\section*{Longitudinal resonator gate: closure at full oscillator periods}

\subsection*{Statement}

Two qubits couple longitudinally to one lossless resonator mode of angular frequency $\omega$. The Hamiltonian is
\begin{equation}
\frac{H}{\hbar}=\omega a^\dagger a+S\,(a+a^\dagger),\qquad S=g_1\sigma_1+g_2\sigma_2 .
\label{eq:H}
\end{equation}
Here $[a,a^\dagger]=1$, the couplings $g_1,g_2$ are real and constant angular frequencies, and $\sigma_j$ is the Pauli $z$ matrix of qubit $j$, with eigenvalues $+1$ and $-1$. The zero-point term $\hbar\omega/2$ is left out of $H$. Products such as $\sigma_1\sigma_2$ are tensor products, and a local gate is a tensor product of one-qubit gates, up to a global phase.

After $n$ full oscillator periods, with $n$ a positive integer, the propagator is
\begin{equation}
U(T)=e^{i(g_1^2+g_2^2)T/\omega}\,
\exp\!\left(\frac{2i\,g_1g_2T}{\omega}\,\sigma_1\sigma_2\right),
\qquad T=\frac{2\pi n}{\omega}.
\label{eq:result}
\end{equation}
It acts as the identity on the resonator. A resonator that starts in any state uncorrelated with the qubits, pure or mixed, is therefore back in that state at $T$ and uncorrelated with them. For equal couplings
\begin{equation}
g_1=g_2=g=\frac{\omega}{4\sqrt n}
\label{eq:g}
\end{equation}
the propagator is a controlled-phase gate up to local rotations.

\subsection*{A wrong attempt}

\textbf{This attempt is wrong, and so is the coupling at which it arrives.} It starts by completing the square in (\ref{eq:H}):
\begin{equation}
\frac{H}{\hbar}=\omega\left(a^\dagger+\frac{S}{\omega}\right)\left(a+\frac{S}{\omega}\right)-\frac{S^2}{\omega}.
\label{eq:square}
\end{equation}
The first term is a displaced oscillator with the integer spectrum of $a^\dagger a$, multiplied by $\omega$. Its phase factor is 1 after $n$ full periods, which leaves
\begin{equation}
U(T)=\exp\!\left(\frac{iS^2T}{\omega}\right).
\label{eq:US}
\end{equation}
The attempt now expands the spin operator, using $\sigma_j^2=1$:
\begin{equation}
S^2=g_1^2+g_2^2+g_1g_2\,\sigma_1\sigma_2\qquad\mathrm{(wrong)}.
\label{eq:slip}
\end{equation}
For equal couplings it reads off the two-qubit angle
\begin{equation}
\theta_{\mathrm w}=\frac{g^2T}{\omega}=\frac{2\pi n g^2}{\omega^2}\qquad\mathrm{(wrong)}
\label{eq:thetaw}
\end{equation}
in the factor $\exp(i\theta\sigma_1\sigma_2)$. A controlled-phase gate needs $\theta=\pi/4$, up to local rotations. Setting $\theta_{\mathrm w}=\pi/4$ gives the wrong answer
\begin{equation}
g_{\mathrm w}=\frac{\omega}{2\sqrt{2n}}\qquad\mathrm{(wrong)}.
\label{eq:gw}
\end{equation}

\subsection*{The symptom}

Take equal couplings and the antiparallel qubit state with $\sigma_1=+1$ and $\sigma_2=-1$. The two forces on the resonator cancel, so $S=0$ and (\ref{eq:H}) reduces to $\omega a^\dagger a$. After full periods this state must have the phase zero.

The expansion (\ref{eq:slip}) gives it the phase
\begin{equation}
\frac{(2g^2-g^2)\,T}{\omega}=\frac{g^2T}{\omega},
\label{eq:symptom}
\end{equation}
which equals $\pi/4$ at $g=g_{\mathrm w}$. A state that exerts no force has acquired a phase, in contradiction to the Hamiltonian.

The parallel states show the same fault. There $S=\pm2g$, so the phase must be $4g^2T/\omega$, while (\ref{eq:slip}) yields $3g^2T/\omega$.

\subsection*{The faulty line}

The fault lies in (\ref{eq:slip}). The square contains the cross term twice, once in each order:
\begin{equation}
S^2=g_1^2\sigma_1^2+g_1g_2\,\sigma_1\sigma_2+g_2g_1\,\sigma_2\sigma_1+g_2^2\sigma_2^2 .
\label{eq:cross}
\end{equation}
Operators on different qubits commute, so the two middle terms are equal and add up:
\begin{equation}
S^2=g_1^2+g_2^2+2g_1g_2\,\sigma_1\sigma_2 .
\label{eq:S2}
\end{equation}
For equal couplings and an antiparallel state this gives $2g^2-2g^2=0$, as the symptom demands. For a parallel state it gives $4g^2$. Equations (\ref{eq:square}) and (\ref{eq:US}) stand, as the next section proves.

\subsection*{Mended derivation}

\paragraph{Reduction to a number.}
The operator $S$ commutes with $H$ and is diagonal in the product basis of the $\sigma_j$. In each basis state it is a real number
\begin{equation}
s=g_1\sigma_1+g_2\sigma_2 ,
\end{equation}
where the $\sigma_j$ now stand for their eigenvalues. The resonator evolves under
\begin{equation}
\frac{H_s}{\hbar}=\omega a^\dagger a+s\,(a+a^\dagger).
\end{equation}

\paragraph{Displacement.}
Let $\beta=s/\omega$ and $D=\exp[\beta(a^\dagger-a)]$, which is unitary. Since $[a,\beta(a^\dagger-a)]=\beta$ is a number, the expansion in nested commutators ends after one step:
\begin{equation}
D^\dagger aD=a+\beta .
\end{equation}
Hence
\begin{equation}
\frac{H_s}{\hbar}=\omega D^\dagger a^\dagger a\,D-\frac{s^2}{\omega},
\end{equation}
and exponentiation gives the propagator at every time $t$:
\begin{equation}
U_s(t)=e^{is^2t/\omega}\,D^\dagger e^{-i\omega t\,a^\dagger a}D .
\label{eq:Us}
\end{equation}

\paragraph{Closure.}
The eigenvalues of $a^\dagger a$ are the integers $0,1,2,\dots$. At $\omega T=2\pi n$ each factor $e^{-i\omega T m}$, with $m$ such an integer, equals 1. The middle operator in (\ref{eq:Us}) is then the identity, and $D^\dagger D=1$ leaves
\begin{equation}
U_s(T)=e^{is^2T/\omega}.
\label{eq:UsT}
\end{equation}
No property of the initial resonator state has been used. Collecting the four basis states restores (\ref{eq:US}), and inserting (\ref{eq:S2}) proves (\ref{eq:result}).

\paragraph{Between closures.}
Let the resonator start in its vacuum. By (\ref{eq:Us}) it is at time $t$ in a coherent state of amplitude
\begin{equation}
\alpha_s(t)=-\frac{s}{\omega}\left(1-e^{-i\omega t}\right),
\label{eq:alpha}
\end{equation}
up to a phase. This amplitude runs around a circle and returns to zero once per period. Two coherent states have an overlap of modulus $\exp(-|\alpha-\alpha'|^2/2)$. For two qubit basis states with the forces $s$ and $s'$ it follows that
\begin{equation}
\left|\langle\alpha_{s'}(t)|\alpha_s(t)\rangle\right|
=\exp\!\left[-\frac{2(s-s')^2}{\omega^2}\sin^2\frac{\omega t}{2}\right].
\label{eq:overlap}
\end{equation}
For $s\neq s'$ this equals 1 if and only if $\omega t$ is a multiple of $2\pi$. With a vacuum start, a superposition of two such states is thus entangled with the resonator at every other time.

\paragraph{The two-qubit angle.}
Write $\varphi_{\pm\pm}$ for the phases $s^2T/\omega$ of the four basis states, the first sign belonging to qubit 1. The coefficient of $\sigma_1\sigma_2$ in the exponent is
\begin{equation}
\theta=\frac{\varphi_{++}+\varphi_{--}-\varphi_{+-}-\varphi_{-+}}{4}.
\end{equation}
Two of the phases contain $(g_1+g_2)^2$ and two contain $(g_1-g_2)^2$. Therefore
\begin{equation}
\theta=\frac{T}{2\omega}\left[(g_1+g_2)^2-(g_1-g_2)^2\right]
=\frac{2g_1g_2T}{\omega}=\frac{4\pi n\,g_1g_2}{\omega^2}.
\label{eq:theta}
\end{equation}
This confirms the factor 2 without expanding an operator square.

\paragraph{The controlled-phase gate.}
Let $C$ be the gate that multiplies the state $\sigma_1=\sigma_2=-1$ by $-1$ and leaves the other three basis states unchanged. The product $(1-\sigma_1)(1-\sigma_2)$ equals 4 in that state and 0 in the others, so
\begin{equation}
C=\exp\!\left[\frac{i\pi}{4}(1-\sigma_1)(1-\sigma_2)\right]
=e^{i\pi/4}\,e^{-i\pi(\sigma_1+\sigma_2)/4}\,e^{i\pi\sigma_1\sigma_2/4}.
\label{eq:C}
\end{equation}
The required angle is $\theta=\pi/4$. For equal couplings (\ref{eq:theta}) then gives $g^2=\omega^2/(16n)$, whose positive root is (\ref{eq:g}). The scalar phase in (\ref{eq:result}) is $2g^2T/\omega=\pi/4$ as well, and so
\begin{equation}
C=e^{-i\pi(\sigma_1+\sigma_2)/4}\,U(T),
\label{eq:CU}
\end{equation}
with no phase left over.

\subsection*{Singlet--triplet qubits}

Consider a model of two GaAs singlet--triplet qubits. Each qubit consists of the singlet $|\mathrm S\rangle$ and the unpolarised triplet $|\mathrm T_0\rangle$ of a double dot, with $\sigma_j=|\mathrm T_0\rangle\langle\mathrm T_0|-|\mathrm S\rangle\langle\mathrm S|$. The premises are these: the magnetic field is equal in both dots of a pair, the triplet energy is the zero of energy, and the singlet lies lower by the exchange splitting $J_j(\varepsilon_j)$, which depends on the detuning energy $\varepsilon_j$. The resonator shifts this detuning by $e_j(a+a^\dagger)$, and $J_j$ is taken as linear over the shift.

With $|\mathrm S\rangle\langle\mathrm S|=(1-\sigma_j)/2$, the energy $-J_j|\mathrm S\rangle\langle\mathrm S|$ contributes the coupling
\begin{equation}
\hbar g_j(\sigma_j-1)(a+a^\dagger),\qquad g_j=\frac{e_j}{2\hbar}\frac{dJ_j}{d\varepsilon_j}.
\label{eq:gST}
\end{equation}
The force operator is now $S+c$ with the number $c=-(g_1+g_2)$. The derivation holds with $S+c$ in place of $S$, and
\begin{equation}
(S+c)^2=S^2+2c\,(g_1\sigma_1+g_2\sigma_2)+c^2 .
\label{eq:offset}
\end{equation}
The added terms are one-qubit terms and a constant. The static splittings $J_j$ also add one-qubit terms that commute with $H$. Closure and the angle (\ref{eq:theta}) are unchanged, and the local rotations alone are different.

For the coupling (\ref{eq:g}) the force-induced phases are $0$ for $\mathrm T_0\mathrm T_0$, $\pi/2$ for each mixed pair and $2\pi$ for $\mathrm{SS}$. Multiplying each singlet by $-i$ turns them into the gate $C$. The static splitting gives a singlet the further factor $e^{iJ_jT/\hbar}$, which the inverse one-qubit phase removes.

\subsection*{Size of the error}

The resonator has the frequency $\omega/2\pi=$ 500 MHz, and the gate is to take $n=$ 100 periods, hence $T=$ 200 ns. The couplings follow from (\ref{eq:g}) and (\ref{eq:gw}). They are requirements on the model qubits and use no material constant of GaAs.

In the vacuum $\langle(a+a^\dagger)^2\rangle=1$. By (\ref{eq:gST}) the root-mean-square shift of the exchange splitting is therefore $2\hbar g$, which is listed after division by $h$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & wrong & mended \\
\hline
Coupling $g/2\pi$ (MHz) & 17.7 & 12.5 \\
Vacuum exchange shift over $h$ (MHz) & 35.4 & 25 \\
Angle $\theta$ delivered at $T$ (rad) & 1.57 & 0.785 \\
Average gate fidelity at $T$ & 0.600 & 1 \\
\hline
\end{tabular}
\end{center}

The wrong coupling is too large by the factor $\sqrt2$, that is by 41.4 percent. The angle depends on the square of the coupling and is too large by the factor 2. Instead of $\pi/4$ the device delivers
\begin{equation}
\theta=\frac{4\pi n\,g_{\mathrm w}^2}{\omega^2}=\frac{\pi}{2},\qquad
e^{i\pi\sigma_1\sigma_2/2}=i\,\sigma_1\sigma_2 .
\label{eq:local}
\end{equation}
This is a local gate. It turns every product state of the qubits into a product state, so the intended entangling gate entangles nothing.

The fidelities are averages over uniformly distributed pure two-qubit states. For a unitary gate $V$ and the target $C$ the average is
\begin{equation}
F=\frac{|\mathrm{Tr}(C^\dagger V)|^2+4}{20}.
\label{eq:F}
\end{equation}
With the local rotations of (\ref{eq:CU}) the product $C^\dagger V$ is $\exp[i(\theta-\pi/4)\sigma_1\sigma_2]$ up to a phase. Its trace has the modulus $4|\cos(\theta-\pi/4)|$, and
\begin{equation}
F=1-\frac45\sin^2\!\left(\theta-\frac{\pi}{4}\right).
\label{eq:Ftheta}
\end{equation}
At $\theta=\pi/2$ this is $3/5$.

Other local rotations cannot raise this value. Together with the local gate (\ref{eq:local}) they form some product $A\otimes B$ of one-qubit unitaries. The local factors of $C$ can be absorbed into $A$ and $B$, which leaves the trace
\begin{equation}
\left|\mathrm{Tr}\!\left[(A\otimes B)\,e^{i\pi\sigma_1\sigma_2/4}\right]\right|
=\frac{4}{\sqrt2}\left|a_0b_0+i\,a_3b_3\right|\le\frac{4}{\sqrt2}.
\end{equation}
Here $a_0,a_3$ and $b_0,b_3$ are the coefficients of the identity and of the Pauli $z$ matrix in $A$ and $B$. The squared moduli of all four Pauli coefficients of a one-qubit unitary add up to 1, and the Cauchy--Schwarz inequality gives the bound. Inserted in (\ref{eq:F}), it yields $F\le3/5$.

A shorter gate does repair the error. At the coupling $g_{\mathrm w}$ the angle after $m$ periods is $\pi m/(2n)$, which reaches $\pi/4$ at $m=n/2$. For the even $n$ chosen here this is a full number of periods, 50, and the resonator is closed there too. The gate is then complete after 100 ns, and the second half of the planned time undoes its entangling action.

At the planned time $T$ the fidelity peaks at the mended coupling and has fallen at the wrong one to its value without any coupling, whereas at $T/2$ the peak lies at the wrong coupling. The curves show the average fidelity (\ref{eq:Ftheta}) against the common coupling $g/2\pi$, with the resonator frequency fixed at 500 MHz, $T=$ 200 ns and the local rotations of (\ref{eq:CU}).

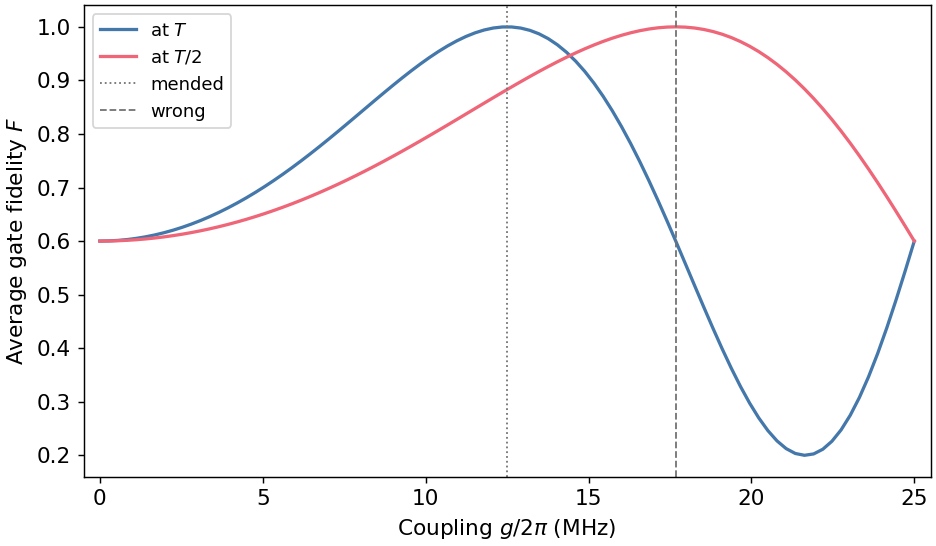

With the mended coupling and a vacuum start, (\ref{eq:overlap}) also bounds the entanglement with the resonator during the gate. The largest difference of forces is $4g$, between the two parallel states. Their overlap is smallest halfway through each period, where it equals $e^{-2/n}=$ 0.980. At the end of each period it is 1.